\section*{Crossover diameter for a liner-free contact metal}

\subsection*{1. Premises and conventions}

A contact hole is a straight circular cylinder of diameter $d$ and height $h$. Two ways to fill it are compared at equal $d$ and $h$.
\begin{itemize}
\item \textbf{Plug X.} Metal X of resistivity $\rho_X$ fills the whole hole. There is no liner.
\item \textbf{Plug W.} A liner of uniform thickness $t>0$ covers the side wall and leaves the bottom free. Metal W of resistivity $\rho_W$ fills the remaining core of diameter $d-2t$. If $d\le 2t$, the liner fills the hole and there is no core.
\end{itemize}
Further premises:
\begin{itemize}
\item[(a)] Conduction is ohmic. Each resistivity is uniform in its metal and independent of $d$.
\item[(b)] The top and bottom faces of the plug are equipotentials, and no current leaves through the side wall of the hole.
\item[(c)] The liner does not conduct. Section 6 drops this premise.
\item[(d)] Interface resistance at the bottom is zero. Section 7 drops this premise.
\item[(e)] $\rho_X>\rho_W>0$.
\end{itemize}
Convention: $t$ is the thickness on one wall, so the liner takes $2t$ from the diameter. The abbreviation
\begin{equation}
s=\sqrt{\rho_W/\rho_X},\qquad 0<s<1,
\label{eq:s}
\end{equation}
is used throughout.

\subsection*{2. Resistance of a plug}

Let $z$ run from the top face ($z=0$, potential $U$) to the bottom face ($z=h$, potential $0$). Let the conductivity $\sigma(r)$ depend on the radius $r$ alone and be piecewise constant. Steady current requires
\begin{equation}
\nabla\cdot(\sigma\nabla\phi)=0 .
\end{equation}
Try
\begin{equation}
\phi=U\left(1-\frac{z}{h}\right).
\label{eq:phi}
\end{equation}
\begin{itemize}
\item The current density $-\sigma\nabla\phi$ points along $z$ and does not vary with $z$. Its divergence is zero.
\item It has no radial part. The side-wall condition holds, and so does current continuity at any coaxial boundary between two materials.
\item The two end potentials are correct.
\end{itemize}
The solution is unique in the conducting region. Let $w$ be the difference of two solutions. On each end face $w=0$, and on the side wall $\sigma\,\partial_n w=0$. The divergence theorem gives
\begin{equation}
\int\sigma|\nabla w|^2\,dV=\oint w\,\sigma\,\partial_n w\,dA=0 ,
\label{eq:unique}
\end{equation}
so $w$ is constant, and the end faces fix the constant at zero.

The current follows from \eqref{eq:phi} by integration over the cross-section. The conductance is
\begin{equation}
G=\frac{1}{h}\int_0^{d/2}\sigma(r)\,2\pi r\,dr .
\label{eq:G}
\end{equation}
For plug X, $\sigma=1/\rho_X$ up to $r=d/2$. For plug W, $\sigma=1/\rho_W$ up to $r=d/2-t$ and zero beyond. Hence
\begin{equation}
R_X=\frac{4\rho_X h}{\pi d^2},\qquad
R_W=\frac{4\rho_W h}{\pi (d-2t)^2}\quad(d>2t).
\label{eq:R}
\end{equation}
For $d\le 2t$ plug W has no conducting path. Its resistance is infinite while $R_X$ is finite, so X has the lower resistance there.

\subsection*{3. The crossover}

For $d>2t$ form the ratio
\begin{equation}
q(d)=\frac{R_X}{R_W}=\frac{\rho_X}{\rho_W}\left(1-\frac{2t}{d}\right)^2 .
\label{eq:q}
\end{equation}
The height has cancelled. The derivative is
\begin{equation}
\frac{dq}{dd}=\frac{\rho_X}{\rho_W}\,\frac{4t}{d^2}\left(1-\frac{2t}{d}\right)>0 .
\end{equation}
So $q$ rises strictly. It starts from $0$ as $d\to 2t$ and tends to $\rho_X/\rho_W>1$ as $d\to\infty$. Being continuous, it passes through $1$ exactly once.

To locate the crossing, write $R_X<R_W$ as
\begin{equation}
\left(1-\frac{2t}{d}\right)^2<\frac{\rho_W}{\rho_X}=s^2 .
\end{equation}
Both $1-2t/d$ and $s$ are positive, so the square root keeps the order:
\begin{equation}
1-\frac{2t}{d}<s
\quad\Longleftrightarrow\quad
d(1-s)<2t .
\end{equation}
Since $1-s>0$, division keeps the order too. Together with the case $d\le 2t$ this gives
\begin{equation}
\boxed{\;R_X<R_W\iff d<d^\ast,\qquad
d^\ast=\frac{2t}{1-\sqrt{\rho_W/\rho_X}}\;}
\label{eq:dstar}
\end{equation}

Two remarks on the algebra:
\begin{itemize}
\item Squaring out $R_X=R_W$ gives the quadratic
\begin{equation}
(\rho_X-\rho_W)d^2-4\rho_X t\,d+4\rho_X t^2=0
\end{equation}
with roots $2t/(1-s)$ and $2t/(1+s)$. The second root is below $2t$, where no core exists, and is discarded.
\item At the crossover the core diameter is $d^\ast-2t=s\,d^\ast$. The core area is then the fraction $\rho_W/\rho_X$ of the hole area, which offsets the lower resistivity of W.
\end{itemize}

\subsection*{4. Equivalent forms and sensitivity}

\textbf{Resistivity budget.} At fixed $d>2t$, solve $q<1$ for $\rho_X$:
\begin{equation}
\rho_X<\rho_{\max}(d)=\frac{\rho_W}{(1-2t/d)^2}.
\label{eq:budget}
\end{equation}
This is the resistivity that the liner-free metal may have before it loses. The comparison uses the resistivities at one diameter. If they vary with $d$ but stay uniform inside each plug, \eqref{eq:budget} still holds at each $d$ with the values for that $d$. Equation \eqref{eq:dstar} then becomes an implicit equation for $d^\ast$, and the monotonicity argument of Section 3 must be repeated for the given functions.

\textbf{Small resistivity excess.} Put $\rho_X=(1+\varepsilon)\rho_W$ with $\varepsilon>0$. Then
\begin{equation}
1-s=1-(1+\varepsilon)^{-1/2}=\frac{\varepsilon}{2}-\frac{3\varepsilon^2}{8}+O(\varepsilon^3),
\end{equation}
and therefore
\begin{equation}
d^\ast=\frac{4t}{\varepsilon}+3t+O(\varepsilon).
\end{equation}
The crossover moves to arbitrarily large diameter as the two resistivities approach each other.

\textbf{Sensitivity.} $d^\ast$ is proportional to $t$. For the resistivity of X, $\partial s/\partial\ln\rho_X=-s/2$, so
\begin{equation}
\frac{\partial\ln d^\ast}{\partial\ln\rho_X}=-\frac{s}{2(1-s)} .
\label{eq:sens}
\end{equation}
The derivative with respect to $\ln\rho_W$ has the same size and the opposite sign, since $d^\ast$ depends on the two resistivities through their ratio.

\subsection*{5. Where the conductance gain peaks}

The crossover marks zero gain. The gain in conductance for $d\ge 2t$ is
\begin{equation}
\Delta G=G_X-G_W=\frac{\pi}{4h}\left[\frac{d^2}{\rho_X}-\frac{(d-2t)^2}{\rho_W}\right].
\end{equation}
The coefficient of $d^2$ is proportional to $1/\rho_X-1/\rho_W<0$, so the stationary point is a maximum. Setting the derivative to zero gives $d/\rho_X=(d-2t)/\rho_W$, that is
\begin{equation}
d_m=\frac{2t}{1-\rho_W/\rho_X}=\frac{d^\ast}{1+s}.
\label{eq:dm}
\end{equation}
Thus $2t<d_m<d^\ast$. Insert $d_m-2t=s^2d_m$ and $1/\rho_W=1/(s^2\rho_X)$:
\begin{equation}
\Delta G_{\max}=\frac{\pi d_m^2}{4h\rho_X}(1-s^2)
=\frac{\pi t^2}{h(\rho_X-\rho_W)} .
\label{eq:gain}
\end{equation}
For $d<2t$ the gain is $\pi d^2/(4h\rho_X)$, which rises with $d$ and stays below $\pi t^2/(h\rho_X)<\Delta G_{\max}$. The maximum is therefore the largest gain over all diameters.

\subsection*{6. A liner that conducts}

Replace premise (c): the liner has resistivity $\rho_L$ and touches both end electrodes. The potential \eqref{eq:phi} still solves the problem, because $\sigma$ still depends on $r$ alone. Equation \eqref{eq:G} adds the liner in parallel:
\begin{equation}
G_W=\frac{\pi}{4h}\left[\frac{(d-2t)^2}{\rho_W}+\frac{4t(d-t)}{\rho_L}\right]\quad(d>2t).
\end{equation}
Let $u=(1-2t/d)^2$ be the area fraction of the core. Equality with $G_X$ reads
\begin{equation}
\frac{u}{\rho_W}+\frac{1-u}{\rho_L}=\frac{1}{\rho_X}.
\end{equation}
For $\rho_L>\rho_X$ the solution lies between $0$ and $1$:
\begin{equation}
u_L=\frac{1/\rho_X-1/\rho_L}{1/\rho_W-1/\rho_L},\qquad
d^\ast_L=\frac{2t}{1-\sqrt{u_L}} .
\label{eq:liner}
\end{equation}
The left side of the balance rises with $u$, and $u$ rises with $d$, so X has the lower resistance for $2t<d<d^\ast_L$. It also does for $d\le 2t$, where a hole full of liner material competes with a hole full of X.

Compare $u_L$ with $s^2$. Subtracting the same positive number from the numerator and denominator of a fraction between $0$ and $1$, with both remaining positive, lowers the fraction. Hence $u_L<s^2$ and $d^\ast_L<d^\ast$. The non-conducting liner gives an upper bound on the crossover. For $\rho_L\le\rho_X$, every part of the lined cross-section conducts at least as well as X, and X has the lower resistance at no diameter.

\subsection*{7. Resistance at the bottom interface}

Return to the non-conducting liner and replace premise (d). The plug meets an equipotential silicide through specific contact resistivities $\rho_{cX}$ and $\rho_{cW}$ (resistance times area). Let $j$ be a uniform axial current density. The drops in the metal and at the interface add:
\begin{equation}
U=j(\rho h+\rho_c).
\end{equation}
This satisfies all conditions. The uniqueness argument survives: at the bottom $\sigma\,\partial_n w=-w/\rho_c$, so the right side of \eqref{eq:unique} becomes $-\int w^2/\rho_c\,dA\le 0$. The left side is not negative, so both sides vanish and $w=0$.

Define the resistance--area products
\begin{equation}
p_X=\rho_X h+\rho_{cX},\qquad p_W=\rho_W h+\rho_{cW}.
\end{equation}
The total resistances are $4p_X/(\pi d^2)$ and $4p_W/[\pi(d-2t)^2]$. They have the form of \eqref{eq:R} with $\rho h$ replaced by $p$. For $p_X>p_W$ the derivation of Section 3 carries over:
\begin{equation}
d^\ast_c=\frac{2t}{1-\sqrt{p_W/p_X}} .
\label{eq:contact}
\end{equation}
For $p_X\le p_W$ plug X has the lower total resistance at every $d$, because $(1-2t/d)^2<1\le p_W/p_X$ for $d>2t$.

If both plugs have the same $\rho_c>0$, then
\begin{equation}
\frac{p_W}{p_X}-\frac{\rho_W}{\rho_X}
=\frac{\rho_c(\rho_X-\rho_W)}{\rho_X(\rho_X h+\rho_c)}>0 ,
\end{equation}
so $d^\ast_c>d^\ast$. The liner costs contact area as well as metal area, while the interface term does not penalise X for its resistivity. The total resistance therefore favours the liner-free plug over a wider range of diameters than the plug resistance does.

\subsection*{8. Numerical illustration: selective against lined tungsten}

Plug X is tungsten grown selectively from the bottom of the hole, without a liner. Plug W is tungsten inside a side liner. The model assigns them the assumed resistivities $\rho_X=200\ \Omega\,$nm and $\rho_W=120\ \Omega\,$nm. The liner thickness is $t=3$ nm and the hole height is $h=60$ nm. All results below are those of the model.

From \eqref{eq:s} and \eqref{eq:dstar}, $s=0.775$ and
\begin{equation}
d^\ast=\frac{2\times 3\ \text{nm}}{1-0.775}=26.6\ \text{nm}.
\end{equation}
Equation \eqref{eq:R} on either side of the crossover gives:

\begin{center}
\begin{tabular}{ccc}
$d$ (nm) & $R_X$ ($\Omega$) & $R_W$ ($\Omega$)\\ \hline
16 & 59.7 & 91.7\\
40 & 9.55 & 7.93
\end{tabular}
\end{center}

The selective plug wins in the narrow hole and loses in the wide one.
\begin{itemize}
\item \textbf{Budget.} At $d=16$ nm, \eqref{eq:budget} allows the selective tungsten up to $307\ \Omega\,$nm.
\item \textbf{Sensitivity.} The logarithmic derivative \eqref{eq:sens} is $-1.72$.
\item \textbf{Largest gain.} By \eqref{eq:dm} and \eqref{eq:gain} the conductance gain peaks at $d_m=15$ nm with $\Delta G_{\max}=5.89$ mS.
\item \textbf{Conducting liner.} With an assumed liner resistivity $\rho_L=2000\ \Omega\,$nm, \eqref{eq:liner} lowers the crossover to $24.8$ nm.
\item \textbf{Bottom interface.} With a non-conducting liner and an assumed common contact resistivity $\rho_c=0.1\ \Omega\,\mu\mathrm{m}^2$, \eqref{eq:contact} raises the crossover to $277$ nm. At $d=40$ nm the total resistances are $89.1\ \Omega$ for the selective plug and $118\ \Omega$ for the lined plug. The order at this diameter is reversed from that in the table.

The selective plug is compared with the lined plug through the ratio of their resistances, once for the metal alone and once with the common contact resistivity $\rho_c=0.1\ \Omega\,\mu\mathrm{m}^2$ included. Both curves hold for a non-conducting liner with $t=3$ nm, $h=60$ nm, $\rho_X=200\ \Omega\,$nm and $\rho_W=120\ \Omega\,$nm. The selective plug has the lower resistance where a curve lies below 1; the interface lowers the ratio at every diameter above $2t$ and moves the crossing from $26.6$ nm to $277$ nm.

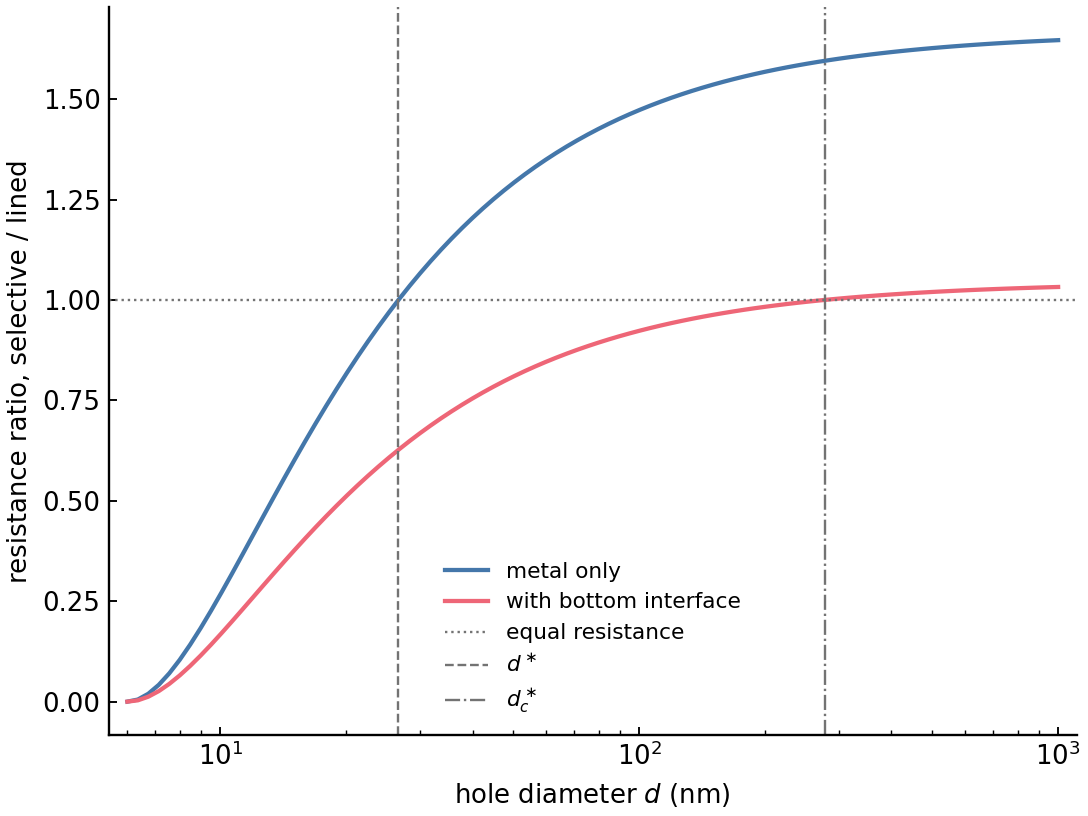

\end{itemize}